## Time for inversion of a silicide–polysilicon stack by silicon transport

### 1. Stack, premises and conventions

A CoSi$_2$ film lies on polysilicon that was coarsened by an anneal before the silicide was formed. During layer inversion, silicon leaves the polysilicon below the silicide, crosses the silicide and joins a coarser silicon layer above it. The silicide sinks as the lower layer is consumed. The inversion time $t_{\rm inv}$ is the time at which the lower layer vanishes.

Index 1 denotes the lower silicon layer and index 2 the upper one. The lower layer has thickness $y(t)$, with $y(0)=h_{\rm Si}$. The silicide has thickness $h_s$, and $A$ is the area of the stack in plan view. The derivation rests on these premises.

1. **Continuous layers.** At $t=0$ a thin, continuous upper silicon layer is present. Its nucleation is complete and is not counted in $t_{\rm inv}$. The lower layer stays continuous until it vanishes.
2. **Columnar grains.** Each silicon layer consists of vertical columns of square cross-section that span its thickness. The side of the square is $d_1$ below and $d_2$ above, with $d_2>d_1$. Both sides are constant in time.
3. **Equal silicon apart from boundaries.** The grain interiors of both layers are free of stress and have the same free energy per atom $\mu_0$ and the same atomic volume $\Omega_{\rm Si}$. All grain boundaries have the same energy per area $\gamma_{\rm gb}$.
4. **Conserved silicide.** No cobalt enters or leaves the silicide, and its composition is fixed apart from a dilute population of mobile silicon. That population does not alter the silicide volume. The silicide moves as a rigid body, without resistance to its motion.
5. **Diffusion control.** The temperature $T$ and the pressure are uniform. Exchange of silicon at both silicide–silicon interfaces is fast enough for local equilibrium. Mobile silicon has a uniform diffusivity $D_{\rm Si}$, behaves as an ideal dilute species, and is neither created nor trapped inside the silicide. No electric field acts on it.
6. **One-dimensional flux.** The relief of each interface is small compared with $h_s$, so that diffusion runs along the film normal.

Premise 4 fixes the silicide thickness. If $n_{\rm Co}$ is the number of cobalt atoms per area and $\omega$ the volume of one CoSi$_2$ formula unit, then $h_s=n_{\rm Co}\,\omega$, and both factors are constant.

The chemical potential $\mu$ is counted per atom, and $k$ is the Boltzmann constant. The coordinate $x$ is fixed to the silicide lattice. It runs upward from $x=0$ at the lower interface to $x=h_s$ at the upper one. A flux $J$ is positive when silicon moves upward, and it counts atoms per area and time relative to the silicide lattice.

### 2. Grain-boundary area in a layer of square columns

A layer of thickness $y$ and column side $d$ contains $A/d^2$ columns. Each column has four side faces of area $dy$. Every face is shared by two columns, so each column accounts for half of its faces, which is an area $2dy$. With periodic lateral edges, the total boundary area is

$$
S=\frac{A}{d^2}\,2dy=\frac{2Ay}{d}.
$$

The boundary area per volume is therefore $2/d$, and the boundary energy per volume is $2\gamma_{\rm gb}/d$.

The same value follows from the plan view. The boundaries form two perpendicular families of parallel lines with spacing $d$. Each family has a line length $1/d$ per area, and the two together have $2/d$. Multiplication by the thickness gives the boundary area per plan area, $(2/d)\,y$.

### 3. Chemical potential of silicon at the two interfaces

At local equilibrium, silicon has a single chemical potential $\mu_1$ along the lower interface. For any small displacement of this interface, the free energy gained by the lower layer and its interface equals $\mu_1$ times the number of atoms added.

Choose a displacement that shifts the whole interface profile upward by $\delta z$ without a change of shape. The profile may contain grooves where grain boundaries meet the silicide. Three changes follow:

- The area of the silicide–silicon interface stays the same, because the profile is merely translated.
- The number of silicon atoms in the layer rises by $A\,\delta z/\Omega_{\rm Si}$.
- Each grain boundary is extended by $\delta z$, so the boundary area rises by $(2/d_1)\,A\,\delta z$.

Equating the free energy to $\mu_1$ times the number of added atoms gives

$$
\mu_1\frac{A\,\delta z}{\Omega_{\rm Si}}
=\mu_0\frac{A\,\delta z}{\Omega_{\rm Si}}
+\frac{2}{d_1}\,\gamma_{\rm gb}\,A\,\delta z.
$$

Division by $A\,\delta z/\Omega_{\rm Si}$ yields

$$
\mu_1=\mu_0+\frac{2\gamma_{\rm gb}\Omega_{\rm Si}}{d_1}.
$$

For the upper layer, growth proceeds downward into the space vacated by the silicide. The same count of atoms and boundary area applies, with $d_2$ in place of $d_1$:

$$
\mu_2=\mu_0+\frac{2\gamma_{\rm gb}\Omega_{\rm Si}}{d_2}.
$$

The driving force is defined as the chemical potential below minus that above. The common term $\mu_0$ cancels:

$$
\Delta\mu\equiv\mu_1-\mu_2
=2\gamma_{\rm gb}\Omega_{\rm Si}
\left(\frac1{d_1}-\frac1{d_2}\right).
$$

Since $d_2>d_1$, $\Delta\mu$ is positive and silicon moves upward. For equal grain sides it is zero. The energies of the silicide–silicon interfaces do not enter $\Delta\mu$, because their areas stay constant while the silicide sinks. The same holds for the top surface and for the contact between the lower layer and its base, up to the moment at which the lower layer vanishes.

### 4. Steady flux through the silicide

Let $c(x)$ be the number of mobile silicon atoms per volume of silicide. For an ideal dilute species,

$$
\mu(x)=\mu^\circ+kT\ln\frac{c(x)}{c^\circ},
$$

where $\mu^\circ$ is the chemical potential at the reference density $c^\circ$. Differentiation gives $d\mu/dx=(kT/c)\,dc/dx$. Fick's first law can therefore be written in two equivalent forms:

$$
J=-D_{\rm Si}\frac{dc}{dx}
=-\frac{D_{\rm Si}\,c}{kT}\frac{d\mu}{dx}.
$$

Conservation of mobile silicon requires $\partial c/\partial t=-\partial J/\partial x$. In the steady state the left side is zero, so $J$ is independent of $x$. With uniform $D_{\rm Si}$, the density is then a linear function of $x$.

Local equilibrium sets the densities at the two ends. Subtracting the chemical potentials there gives

$$
\Delta\mu=kT\ln\frac{c(0)}{c(h_s)},
\qquad
c(0)=c(h_s)\,e^{\Delta\mu/kT}.
$$

By convention, $c_{\rm Si}\equiv c(h_s)$ is the mobile density at the upper interface. With the abbreviation $\delta=\Delta\mu/kT$, the linear profile is

$$
c(x)=c_{\rm Si}\left[e^{\delta}-\left(e^{\delta}-1\right)\frac{x}{h_s}\right].
$$

Its slope is $-c_{\rm Si}(e^\delta-1)/h_s$, and the flux becomes

$$
J=\frac{D_{\rm Si}c_{\rm Si}}{h_s}\left(e^{\delta}-1\right).
$$

### 5. From the flux to the inversion time

The mobile population in the silicide is steady. Every atom that leaves the lower layer is therefore matched by one that joins the upper layer. In a time $dt$, the lower layer loses $J\,dt$ atoms per area. Each atom occupies a volume $\Omega_{\rm Si}$, so

$$
\frac{dy}{dt}=-\Omega_{\rm Si}J.
$$

The upper layer thickens at the rate $+\Omega_{\rm Si}J$. The total silicon thickness is conserved, and the silicide sinks at the speed $v=\Omega_{\rm Si}J$.

The flux contains $h_s$, $T$, $D_{\rm Si}$, $c_{\rm Si}$ and the two grain sides, all of which are constant. It does not contain $y$. Integration from $y(0)=h_{\rm Si}$ thus gives a linear decrease,

$$
y(t)=h_{\rm Si}-\Omega_{\rm Si}J\,t.
$$

Setting $y=0$ and inserting the flux gives the time for any size of the driving force:

$$
t_{\rm full}=\frac{h_{\rm Si}}{\Omega_{\rm Si}J}
=\frac{h_s\,h_{\rm Si}}
{D_{\rm Si}c_{\rm Si}\Omega_{\rm Si}\left(e^{\delta}-1\right)}.
$$

### 6. Small driving force

For $\Delta\mu\ll kT$, the series $e^\delta-1=\delta+\delta^2/2+\dots$ is cut after its first term. The flux is then

$$
J=\frac{D_{\rm Si}c_{\rm Si}}{kT}\,\frac{\Delta\mu}{h_s},
$$

and the inversion time is

$$
\boxed{\,t_{\rm inv}=
\frac{kT\,h_s\,h_{\rm Si}}
{D_{\rm Si}\,c_{\rm Si}\,\Omega_{\rm Si}\,\Delta\mu}\,},
\qquad
\Delta\mu=2\gamma_{\rm gb}\Omega_{\rm Si}
\left(\frac1{d_1}-\frac1{d_2}\right).
$$

With the driving force written out, this is

$$
t_{\rm inv}=
\frac{kT\,h_s\,h_{\rm Si}}
{2\gamma_{\rm gb}D_{\rm Si}c_{\rm Si}\Omega_{\rm Si}^2}\,
\frac{d_1d_2}{d_2-d_1}.
$$

One factor $\Omega_{\rm Si}$ converts the atomic flux into a speed. The other converts boundary energy per volume into energy per atom.

The error of the truncation can be bounded. Division of the two times gives

$$
\frac{t_{\rm inv}}{t_{\rm full}}
=\frac{e^\delta-1}{\delta}
=\int_0^1e^{\delta u}\,du.
$$

For $\delta>0$ the integrand lies between $1$ and $e^\delta$. Hence $t_{\rm full}<t_{\rm inv}<e^\delta t_{\rm full}$. The short formula overestimates the time, and the ratio of the two times tends to 1 as $\delta\to0$.

The difference can also be absorbed into the density. Define the logarithmic mean of the two end densities,

$$
\bar c=\frac{c(0)-c(h_s)}{\ln[c(0)/c(h_s)]}
=c_{\rm Si}\frac{e^\delta-1}{\delta}.
$$

Substitution into the flux of Section 4 gives $J=D_{\rm Si}\bar c\,\Delta\mu/(kT h_s)$ for any $\delta$. The boxed formula with $\bar c$ in place of $c_{\rm Si}$ therefore reproduces $t_{\rm full}$. When $\delta\ll1$, the choice between $c(0)$, $c(h_s)$ and $\bar c$ does not affect the leading term.

### 7. Energy balance

The boundary energy released by the inversion must equal the free energy dissipated by diffusion. The dissipation per area and time is the flux times the negative gradient of chemical potential, integrated over the silicide:

$$
\int_0^{h_s}J\left(-\frac{d\mu}{dx}\right)dx
=J(\mu_1-\mu_2)=J\,\Delta\mu.
$$

Over the whole inversion, $J\,t_{\rm full}=h_{\rm Si}/\Omega_{\rm Si}$ atoms cross each unit of area. The total dissipation per area is

$$
J\,\Delta\mu\,t_{\rm full}
=\frac{h_{\rm Si}}{\Omega_{\rm Si}}\Delta\mu
=2\gamma_{\rm gb}h_{\rm Si}
\left(\frac1{d_1}-\frac1{d_2}\right).
$$

The lower layer initially holds a boundary energy $2\gamma_{\rm gb}h_{\rm Si}/d_1$ per area. The silicon transferred to the upper layer finally holds $2\gamma_{\rm gb}h_{\rm Si}/d_2$. Their difference is the right side above, so the balance closes. It confirms the numerical factor and the power of $\Omega_{\rm Si}$ in the driving force.

### 8. Correction for the initial transient

The result assumes a steady flux from the start. The correction for a definite initial state follows from a moment of the diffusion equation. Let the silicide initially be in equilibrium with the upper layer, so that $c=c_{\rm Si}$ throughout. At $t=0$ the density at the lower interface is raised by $\Delta c=c_{\rm Si}(e^\delta-1)$ and held there.

Let $J_0(t)$ be the flux at $x=0$, and let $J=D_{\rm Si}\Delta c/h_s$ be its steady value. Multiply $\partial c/\partial t=D_{\rm Si}\,\partial^2c/\partial x^2$ by $h_s-x$ and integrate over the silicide. Integration by parts gives

$$
\frac{d}{dt}\int_0^{h_s}(h_s-x)\,c\,dx
=-D_{\rm Si}h_s\left.\frac{\partial c}{\partial x}\right|_{0}
+D_{\rm Si}\left[c(h_s)-c(0)\right]
=h_s\,(J_0-J).
$$

Between the initial and the steady state, the density rises by $\Delta c\,(1-x/h_s)$. Integration over time therefore yields

$$
\int_0^\infty(J_0-J)\,dt
=\frac{\Delta c}{h_s}\int_0^{h_s}(h_s-x)
\left(1-\frac{x}{h_s}\right)dx
=\frac{\Delta c\,h_s}{3}.
$$

This is the extra silicon per area that the lower layer gives up to fill the silicide. If the transient has decayed before the lower layer vanishes, the layer is consumed when $Jt+\Delta c\,h_s/3=h_{\rm Si}/\Omega_{\rm Si}$. Division by $J$ gives

$$
t=t_{\rm full}-\frac{h_s^2}{3D_{\rm Si}}.
$$

Relative to the boxed time, the correction has the size

$$
\frac{h_s^2}{3D_{\rm Si}t_{\rm inv}}
=\frac13\,\frac{h_s}{h_{\rm Si}}\,
c_{\rm Si}\Omega_{\rm Si}\,\frac{\Delta\mu}{kT}.
$$

For layers of comparable thickness, it is small when $c_{\rm Si}\Omega_{\rm Si}$ and $\Delta\mu/kT$ are small.

### 9. Effect of coarsening before silicide formation

Let the polysilicon have the column side $d_0$ before the coarsening anneal and $d_1$ after it, with $d_0<d_1<d_2$. Compare two stacks that differ in this side alone. Their inversion times have the ratio

$$
\frac{t_{\rm inv}(d_1)}{t_{\rm inv}(d_0)}
=\frac{1/d_0-1/d_2}{1/d_1-1/d_2}
=\frac{d_1}{d_0}\,\frac{d_2-d_0}{d_2-d_1}.
$$

The last fraction exceeds 1, because $d_0<d_1$. The time thus grows by more than the factor $d_1/d_0$. Coarsening lowers the energy of the lower layer and also brings it closer to that of the upper layer. The logarithmic sensitivity states the same for a small change:

$$
\frac{d\ln t_{\rm inv}}{d\ln d_1}=\frac{d_2}{d_2-d_1}>1.
$$

For an anneal of duration $t_a$, the inverted fraction of the lower layer is $t_a/t_{\rm inv}$ as long as $t_a\le t_{\rm inv}$. Complete inversion at the end of the anneal marks a threshold side $d^*$. Setting $t_{\rm inv}=t_a$ and solving for the grain side gives

$$
\frac1{d^*}=\frac1{d_2}
+\frac{kT\,h_s\,h_{\rm Si}}
{2\gamma_{\rm gb}D_{\rm Si}c_{\rm Si}\Omega_{\rm Si}^2\,t_a}.
$$

A lower layer with $d_1>d^*$ is not fully inverted by this anneal, since $t_{\rm inv}$ increases with $d_1$.

### 10. Numerical illustration: CoSi$_2$ over pre-coarsened polysilicon

Consider a model stack with the layer sequence of this appendix. Its anneal conditions and its dimensions other than $d_2$ are specified, and its remaining parameters are assumed. The resulting times belong to this model.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 1100 K | specified |
| Anneal duration $t_a$ | 1800 s | specified |
| Silicide thickness $h_s$ | 50 nm | specified |
| Lower silicon thickness $h_{\rm Si}$ | 100 nm | specified |
| Column side before coarsening $d_0$ | 40 nm | specified |
| Column side after coarsening $d_1$ | 100 nm | specified |
| Column side of upper layer $d_2$ | 400 nm | assumed |
| Boundary energy $\gamma_{\rm gb}$ | 0.5 J/m² | assumed |
| Atomic volume $\Omega_{\rm Si}$ | 0.02 nm³ | assumed |
| Diffusivity $D_{\rm Si}$ | 10⁻⁹ cm²/s | assumed |
| Mobile density $c_{\rm Si}$ | 10²⁰ cm⁻³ | assumed |

**Driving force.** The grain sides $d_1$ and $d_2$ give $\Delta\mu=$ 0.936 meV. The thermal energy is $kT=$ 94.8 meV, so $\delta=$ 0.00988. This meets the condition $\Delta\mu\ll kT$.

**Speed.** The silicide sinks at $v=\Omega_{\rm Si}J=$ 0.0395 nm/s.

**Inversion time.** Division of $h_{\rm Si}$ by this speed gives $t_{\rm inv}=$ 2530 s, or 42.2 min. The formula without the truncation gives $t_{\rm full}=$ 2520 s. The initial transient of Section 8 would shorten the time by 0.00833 s.

**Benefit of coarsening.** With the original side $d_0$, the inversion time would be 844 s. Coarsening lengthens it by a factor of 3, while the grain side grows by a factor of 2.50. The specified anneal would fully invert the stack without coarsening. With coarsening, it inverts a fraction 0.711 of the lower layer. The threshold side for this anneal is $d^*=$ 76.6 nm, which lies between $d_0$ and $d_1$.

The inversion time $t_{\rm inv}$ is compared with the anneal duration $t_a$ in the plot, as the column side of the lower layer varies at a fixed upper side $d_2=$ 400 nm and with all other parameters as in the table. At the side before coarsening, the curve lies below $t_a$, and at the side after coarsening it lies above. It crosses $t_a$ at the threshold side $d^*$ and steepens toward larger sides.

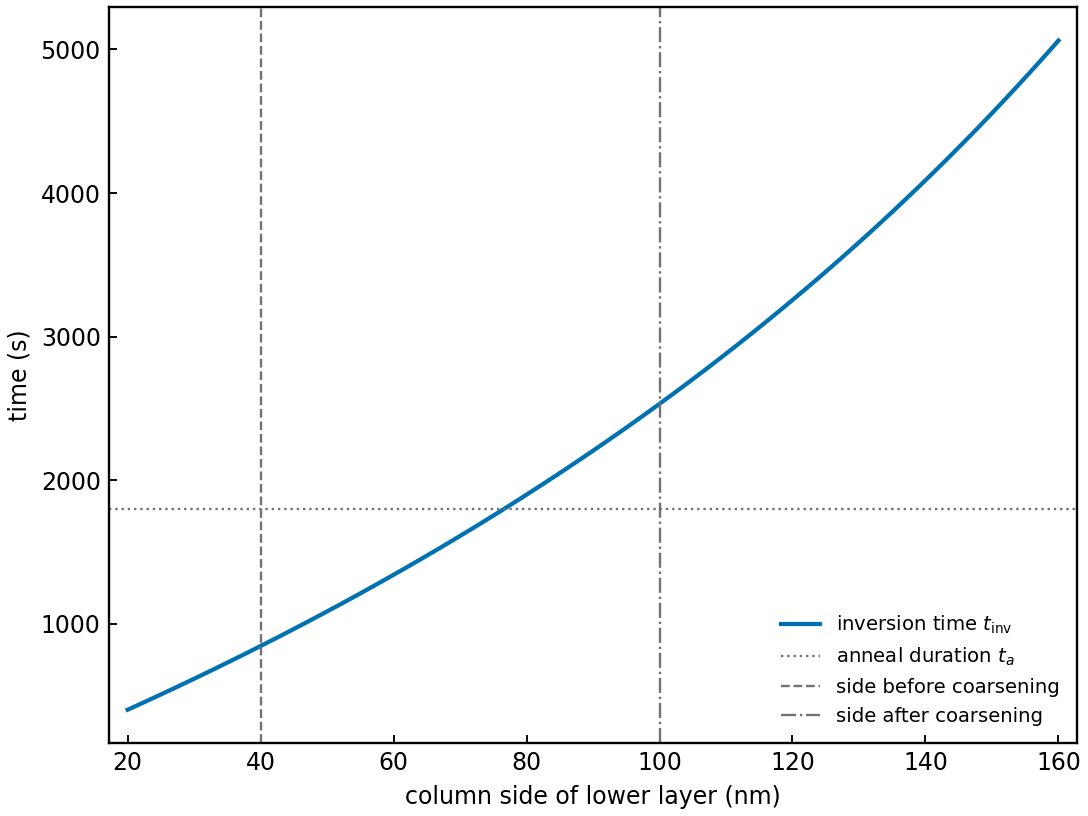

